The Brazovskii transition: soft modes on a shell

1. The model

A real, dimensionless, one-component field φ(x) fills a periodic box in three dimensions, whose volume V is taken to infinity. Its Fourier expansion is φ(x) = Σ φ_q exp(iq·x), with φ_(−q) = φ_q*. The sum runs over the band of wave vectors whose length |q| lies between q₀ − Λ and q₀ + Λ, with a cutoff Λ no larger than q₀. A configuration has the weight exp(−H/kT), where k is Boltzmann's constant, T is the temperature and H is the Ginzburg-Landau functional

H = (V/2) Σ (r + ε_q)|φ_q|² + (u/4) ∫ φ⁴ d³x,   ε_q = c(|q| − q₀)².   (1)

The constants c, u and q₀ are positive, and the control parameter r can take either sign. Both r and u are energy densities, and c is an energy density times a length squared. The quadratic term is smallest on the whole sphere |q| = q₀, called the shell.

Two states are compared. In the disordered state the mean m(x) = ⟨φ(x)⟩ vanishes. In the lamellar state it is a single wave,

m(x) = A[exp(iq₀z) + exp(−iq₀z)],   (2)

with Fourier components A at the two points of the shell on the z axis. The spatial average of m² is 2A², and that of m⁴ is 6A⁴.

Predict: with fluctuations left out, so that φ = m, where does order set in, and does A jump?

The energy density is then rA² + (3/2)uA⁴. Its minimum lies at A = 0 for r ≥ 0 and at 3uA² = −r for r < 0. Without fluctuations the amplitude grows continuously from r = 0.

2. The fluctuation integral

Write φ = m + ψ, and consider fluctuations ψ whose modes have the variances

V⟨|ψ_q|²⟩ = kT G(q),   G⁻¹ = τ + ε_q,   τ > 0.   (3)

The parameter τ is called the gap. The local variance S = ⟨ψ²⟩ is kT times the integral of G over the band, with the measure d³q/(2π)³.

Predict: does S stay finite as the gap closes?

Put p = |q| − q₀ and κ = (τ/c)^(1/2). The angular integral gives 4π, and with p running from −Λ to Λ,

S = [kT/(2π²c)] ∫ (q₀ + p)²/(κ² + p²) dp.

The term of the numerator that is odd in p integrates to zero. Writing the rest as (q₀² − κ²) + (κ² + p²) gives an arctangent and a constant:

S = kT q₀² B/[2π(cτ)^(1/2)],
B = (2/π)[(1 − κ²/q₀²) arctan(Λ/κ) + κΛ/q₀²].   (4)

The factor B tends to 1 as κ/Λ tends to zero, so S diverges as τ^(−1/2). The divergence is that of a one-dimensional integral across the shell, multiplied by the shell's area.

Both derivations adopt the thin-shell premise κ ≪ Λ and set B = 1. Then

3uS = aτ^(−1/2),   a = 3u kT q₀²/(2πc^(1/2)).   (5)

The combination a^(2/3) is an energy density and serves as the unit of r and τ.

3. First route: minimising a bound on the free energy

Step 1. Choose a trial distribution.

Take the Gaussian weight that belongs to

H₀ = (V/2) Σ (τ + ε_q)|φ_q − m_q|²,

with A and τ as free parameters. Its mean is (2) and its variances are (3). The partition functions of H and H₀ are related by Z = Z₀⟨exp[−(H − H₀)/kT]⟩₀, where the average uses the trial weight. By Jensen's inequality the average of an exponential is at least the exponential of the average. The free energy density −(kT/V) ln Z therefore cannot exceed

f = f₀ + ⟨H − H₀⟩₀/V,   f₀ = −(kT/V) ln Z₀.   (6)

This is the Gibbs-Bogoliubov inequality. The local minima of f are taken as the free energy densities of the states.

Step 2. Evaluate the bound.

Predict: which terms of (m + ψ)⁴ survive the Gaussian average?

Odd powers of ψ average to zero, and ⟨ψ⁴⟩₀ = 3S². What remains is m⁴ + 6m²S + 3S², with the spatial average 6A⁴ + 12A²S + 3S². The quadratic terms of H − H₀ contribute (r − τ)S/2 from the fluctuations and rA² from the mean, since ε_q vanishes on the shell. Hence

f = f₀ + (r − τ)S/2 + rA² + (3/2)uA⁴ + 3uA²S + (3/4)uS².

A shift of the integration variables shows that f₀ does not depend on A. Differentiating ln Z₀ gives df₀/dτ = S/2, and with (5) this integrates to f₀ = aτ^(1/2)/(3u). The integration constant is common to both states and is dropped. With the abbreviations F = 3uf and M = 3uA², the bound becomes

F = (a/2)τ^(1/2) + (ra/2)τ^(−1/2) + a²/(4τ) + (r + aτ^(−1/2))M + M²/2.   (7)

Step 3. Minimise over the gap.

Differentiation at fixed M gives

∂F/∂τ = [a/(4τ^(3/2))] (τ − r − aτ^(−1/2) − 2M).

The last bracket rises steadily from −∞ to +∞ as τ runs over the positive numbers. For each r and M there is thus a single minimum, located at

τ = r + aτ^(−1/2) + 2M.   (8)

Predict: in the disordered state, at which r does the gap close?

It closes at no finite r. With M = 0 the disordered gap τ_D obeys

τ_D = r + aτ_D^(−1/2),   (9)

and the argument just given supplies a positive root for every r. For negative r the equation reads τ_D^(1/2) = a/(τ_D + |r|), so the gap approaches zero as a²/r² when r tends to −∞.

Step 4. Minimise over the amplitude.

Let τ follow M according to (8). Because F is stationary in τ, its total derivative equals its partial derivative:

dF/dM = r + aτ^(−1/2) + M = τ − M.

At M = 0 the slope is τ_D, which is positive. The disordered state is therefore a local minimum at every r, and order cannot grow out of it continuously.

Predict: a stationary point with M > 0 needs M = τ. What does this do to (8)?

The term 2M becomes 2τ, and moving it to the left reverses the sign of τ. The lamellar gap τ_L obeys

−τ_L = r + aτ_L^(−1/2),   3uA² = τ_L.   (10)

Thus −r must equal τ + aτ^(−1/2). This function diverges at both ends of the positive axis and has one minimum, at τ_s = (a/2)^(2/3), where its value is 3τ_s. Equation (10) has no solution until r has fallen to

r_s = −3(a/2)^(2/3) = −1.89 a^(2/3).   (11)

Below r_s it has two roots, one on each side of τ_s.

Predict: which of the two roots is a local minimum of F?

Equation (8) gives dτ/dM = 4τ^(3/2)/(2τ^(3/2) + a), so that

d²F/dM² = dτ/dM − 1 = (2τ^(3/2) − a)/(2τ^(3/2) + a).

This is positive for τ > τ_s. The larger root is the lamellar state, and τ_L denotes it from here on. The smaller root is the top of the barrier between the two states.

Step 5. Compare the two minima.

Completing a square in (7) gives

F = (a/2)τ^(1/2) + (r + aτ^(−1/2) + 2M)²/4 − M²/2 − r²/4.

By (8) the squared bracket is τ². Put M = τ_L for the lamellar state and M = 0 for the disordered state, and subtract. The difference Δf = f_L − f_D is

3uΔf = (a/2)(τ_L^(1/2) − τ_D^(1/2)) − (τ_L² + τ_D²)/4.   (12)

Predict: does the lamellar state win as soon as it appears?

At r_s the two roots of (10) coincide, and the slope dF/dM is positive all the way from M = 0 to that double root. The lamellar state therefore appears with the higher free energy.

At either minimum the derivative of F with respect to r equals the partial derivative of (7), which is aτ^(−1/2)/2 + M = (τ − r)/2. Subtraction gives

dΔf/dr = (τ_L − τ_D)/(6u).   (13)

Introduce X = τ_L^(1/2)/a^(1/3) and Y = τ_D^(1/2)/a^(1/3). Equations (9) and (10) hold at the same r, so Y² − 1/Y = −X² − 1/X, or

X − Y = XY(X² + Y²).   (14)

The right side is positive, so τ_L > τ_D. By (13), Δf falls steadily as r is lowered and can cross zero at most once.

Step 6. Find the crossing.

By (12), Δf = 0 means X⁴ + Y⁴ = 2(X − Y). Inserting (14) makes this condition homogeneous:

X⁴ + Y⁴ = 2XY(X² + Y²).

Predict: which single unknown does a homogeneous equation determine?

It determines the ratio ρ = X/Y. Divide by X²Y² and put s = ρ + 1/ρ, which gives (s − 1)² = 3. The positive root is s = 1 + √3, and since ρ > 1,

ρ = [s + (s² − 4)^(1/2)]/2 = 2.297.

Equation (14) then fixes the scale, Y³ = (ρ − 1)/[ρ(ρ² + 1)]. The two gaps at the crossing are τ_D = 0.201 a^(2/3) and τ_L = 1.06 a^(2/3). The latter exceeds τ_s = 0.630 a^(2/3), so it lies on the stable branch. Equation (9) places the transition at

r_t = (Y² − 1/Y) a^(2/3) = −2.03 a^(2/3).   (15)

There the amplitude jumps from zero to (τ_L/3u)^(1/2), and by (13) the slope of the lower free energy jumps as well. The transition is of first order.

A flat shoulder in the free energy at r_s deepens into a second minimum, which is level with the disordered state at r_t and lies below it at r = −2.2 a^(2/3). The curves show the bound (7), measured from its disordered value, against the amplitude A at these three values of r, with the gap following (8). The point A = 0 remains a local minimum on all three, and at the transition a barrier separates it from the lamellar state.

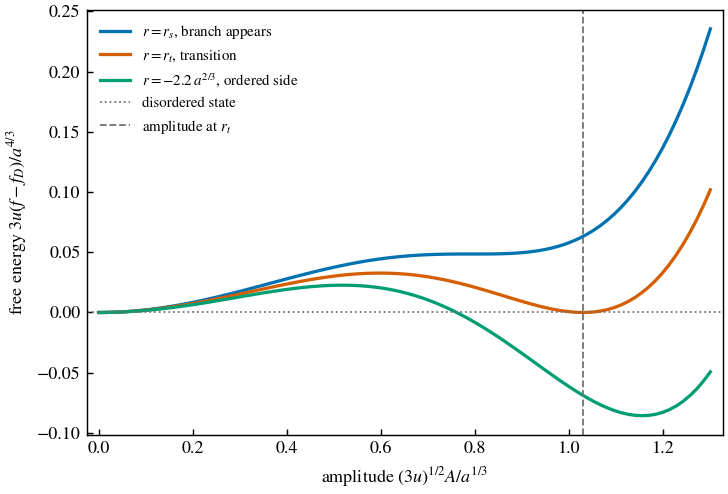

4. Second route: moment equations and equal areas

Step 1. Derive identities between averages.

Start again from (1), and apply a field 2h cos(q₀z) by adding −∫ 2h cos(q₀z) φ d³x to H. Its Fourier components h_q equal h at the two points of the shell on the z axis and vanish elsewhere. The aim is the equation of state h(A).

Let O be a polynomial in the mode amplitudes. Since u > 0, the weight decays at large amplitudes, and the integral of the derivative of O exp(−H/kT) with respect to φ_q*, taken at fixed φ_q, vanishes. This gives

⟨O ∂H/∂φ_q*⟩ = kT ⟨∂O/∂φ_q*⟩,
∂H/∂φ_q* = V[(r + ε_q)φ_q + u(φ³)_q − h_q].

Here (φ³)_q is a Fourier component of φ³, and the factor 1/2 of (1) has cancelled because both q and −q occur in the sum. The choices O = 1 and O = ψ_q* yield, for each q in the band,

(r + ε_q)m_q + u⟨(φ³)_q⟩ = h_q,   (16)

V[(r + ε_q)⟨|ψ_q|²⟩ + u⟨ψ_q*(φ³)_q⟩] = kT.   (17)

Step 2. Close the equations.

Predict: (16) and (17) contain averages of three and four factors of ψ. What must be supplied before they can be solved?

The higher averages must be expressed through the lower ones. Take as a first premise that the third and fourth cumulants of ψ vanish. Take as a second that ⟨ψ_q* ψ_q′⟩ vanishes for q ≠ q′, which makes S independent of position. Expanding φ³ = m³ + 3m²ψ + 3mψ² + ψ³ then gives

⟨φ³⟩ = m³ + 3Sm,
⟨ψ(x′)φ³(x)⟩ = 3[m²(x) + S] ⟨ψ(x′)ψ(x)⟩.

The term 3S in the second line counts the three ways of pairing four factors of ψ. By the second premise, m² enters (17) through its spatial average 2A², so that

V⟨|ψ_q|²⟩ (r + ε_q + 3uS + 6uA²) = kT.

The shift of r is the same for every q. The variances therefore have the form (3), with τ = r + 3uS + 6uA². Using (5) for S and writing M = 3uA², we can solve for the amplitude in terms of the gap:

M = (τ − r − aτ^(−1/2))/2.   (18)

Step 3. Obtain the equation of state.

Predict: does the amplitude enter (16) with the same coefficient 6u that it has in the gap?

The cube of the mean is m³ = 6A³ cos(q₀z) + 2A³ cos(3q₀z). The third harmonic lies outside the band, because Λ ≤ q₀, and so has no equation (16). The first harmonic has Fourier components 3A³, so the coefficient is 3u:

h = (r + 3uS + 3uA²)A = (τ − M)A.

Eliminating M with (18) gives

h = (A/2)(τ + r + aτ^(−1/2)).   (19)

The right side of (18) increases with τ. Equations (18) and (19) therefore trace a single curve h(A) as τ rises from its value at A = 0.

Step 4. Find the states in zero field.

Put w = −r/a^(2/3). One zero of h is A = 0, where (18) gives τ_D = r + aτ_D^(−1/2). For Y = τ_D^(1/2)/a^(1/3) this is the cubic

Y³ + wY − 1 = 0.   (20)

For any real w its coefficients change sign once, so by Descartes' rule it has one positive root. The gap never vanishes, and the susceptibility of the disordered state, A/h = 1/τ_D in the limit of small h, is finite at every r.

The other zeros of (19) obey −τ = r + aτ^(−1/2). For X = τ^(1/2)/a^(1/3) this is the cubic

X³ − wX + 1 = 0.   (21)

Predict: for which w does this cubic have positive roots?

Its roots have the sum 0 and the product −1. One root is therefore negative, and the other two are positive whenever they are real. They are real when the discriminant 4w³ − 27 is not negative. The lamellar solutions thus appear at

r_s = −(27/4)^(1/3) a^(2/3) = −1.89 a^(2/3).

Below r_s the curve h(A) starts out positive, turns negative at an inner zero, and turns positive again at an outer zero. The outer zero has dh/dA > 0 and is the lamellar state, with gap τ_L and M = τ_L.

Step 5. Integrate the work done by the field.

Predict: how can the curve h(A) decide between two states that both have h = 0?

The area under it gives their difference in free energy. The free energy density in the field, g = −(kT/V) ln Z, obeys (1/2)(dg/dh) = −A, because the spatial average of m cos(q₀z) is A. Its Legendre transform f = g + 2hA obeys (1/2)(df/dA) = h. Take as a third premise that this relation may be integrated along the whole curve, including the part where h falls. Since A dA = dM/(6u),

3uΔf = ∫ (τ − M) dM,

from M = 0 to M = τ_L. By (18), τ dM = (τ/2 + aτ^(−1/2)/4) dτ, with τ running from τ_D to τ_L. The integral of M dM is τ_L²/2. Together they give

3uΔf = (τ_L² − τ_D²)/4 + (a/2)(τ_L^(1/2) − τ_D^(1/2)) − τ_L²/2.

The states coexist when the positive and negative lobes of h(A) have equal areas, which is the condition Δf = 0, or

X⁴ + Y⁴ = 2(X − Y).   (22)

The inner zero cannot satisfy this condition, since h is positive all the way up to it.

Step 6. Solve the equal-area condition.

Predict: how can the two cubics lower the degree of (22)?

Multiplying (21) by X and (20) by Y gives X⁴ = wX² − X and Y⁴ = Y − wY². Insert these in (22) and divide by X − Y, which is positive. The result is

w(X + Y) = 3.

Put σ = X + Y and t = (X − Y)/σ, so that wσ = 3. The sum and the difference of the two cubics become

σ³(1 + 3t²)/4 = 3t,   σ³t(3 + t²)/4 = 1.

Their ratio gives 3t⁴ + 6t² − 1 = 0, whose positive solution for t² is 2/√3 − 1. The first equation then gives σ³ = 12t/(1 + 3t²), and squaring it gives σ⁶ = 6√3. With w = 3/σ,

r_t = −3(6√3)^(−1/6) a^(2/3) = −2.03 a^(2/3).   (23)

By (18), lowering r at fixed A lowers τ, and with it h = (τ − M)A. The motion of the outer zero does not change the area to first order, because h vanishes there. Hence Δf decreases as r is lowered, and the lamellar state wins below r_t, entering with a finite amplitude. The closed form (23) equals the value (15) of the first route.

5. The result in numbers

In the following lines r and the gaps are in units of a^(2/3), and 3uΔf is in units of a^(4/3). The last line is a chosen point below the transition.

Branch appears: r = −1.89, τ_D = 0.224, τ_L = 0.630, 3uΔf = 0.0486
Transition: r = −2.03, τ_D = 0.201, τ_L = 1.06, 3uΔf = 0
Ordered side: r = −2.2, τ_D = 0.177, τ_L = 1.33, 3uΔf = −0.0857

For a model on the scales of FeGe, take two compiled values: the onset of helimagnetic order at 278.2 K (Wilhelm 2011) and the lattice constant ℓ = 4.6995 Å (Wilhelm 2007). Identify the first with the model's transition temperature T_t, and define the energy density e₀ = kT_t/ℓ³ = 3.70 × 10⁷ J/m³.

The remaining parameters are assumed: a period 2π/q₀ = 70 nm, a cutoff Λ = q₀, u = 0.1 e₀, c = 25 e₀ℓ², and a linear law r = e₀(T − T₀)/T_t. The coefficient a is held at its value at T_t. The field remains the one-component field of (1), so the results belong to this model and are not properties of FeGe.

Predict: does the transition lie above or below T₀, where the model would order without fluctuations?

It lies below, because r_t is negative. Equation (5) gives a^(2/3) = 2.45 × 10⁴ J/m³, so T₀ − T_t = 0.373 K. On heating, the lamellar state persists as a local minimum up to r_s, which is 0.0259 K above T_t. At T_t the amplitude A jumps by 0.0483. The entropy density is −∂f/∂T, so (13) gives the latent heat per volume

T_t (dr/dT)(τ_L − τ_D)/(6u) = 3.50 × 10⁴ J/m³.

The thin-shell premise can be checked with (4). At the transition κ/q₀ is 0.0546 in the disordered state and 0.125 in the lamellar state. The factor B, which was set to 1, is 0.997 and 0.986 at these gaps.

6. What each route assumes

Both routes start from the functional (1): one component, three dimensions, a positive quartic coupling, no cubic term, and a quadratic term that does not depend on the direction of q. Both use the thin-shell form (5). The gaps at the transition are of order a^(2/3), so this premise requires a^(2/3) ≪ cΛ². Both compare the disordered state with the single wave (2) of wave number q₀, and neither draws a conclusion about other patterns.

The first route assumes that the trial family, Gaussians with one gap for all directions, represents the two states, and that the minima of the bound may stand for their free energies. Inequality (6) itself holds for any trial weight. The difference of two upper bounds is not a bound on the difference, so this route does not make r_t an upper or a lower limit for the transition of (1).

The second route starts from the identities (16) and (17), which follow from the full weight. It assumes that the third and fourth cumulants vanish, that different wave vectors are uncorrelated, and that the resulting equation of state may be integrated through its falling part. The second of these premises discards the part 2A² cos(2q₀z) of m², which couples wave vectors that differ by 2q₀ along z. This route needs no trial free energy and supplies no bound.

Predict: does the agreement of the two routes prove that the fluctuations are Gaussian?

It does not. The trial weight of the first route has vanishing higher cumulants and uncorrelated wave vectors, so it satisfies both closure premises of the second. Its stationarity condition (8) is the moment equation (18), and its slope dF/dM = τ − M is the equation of state h = (τ − M)A. The two methods reach the same r_s and r_t because they impose the same Gaussian form, one on the distribution and the other on its moments.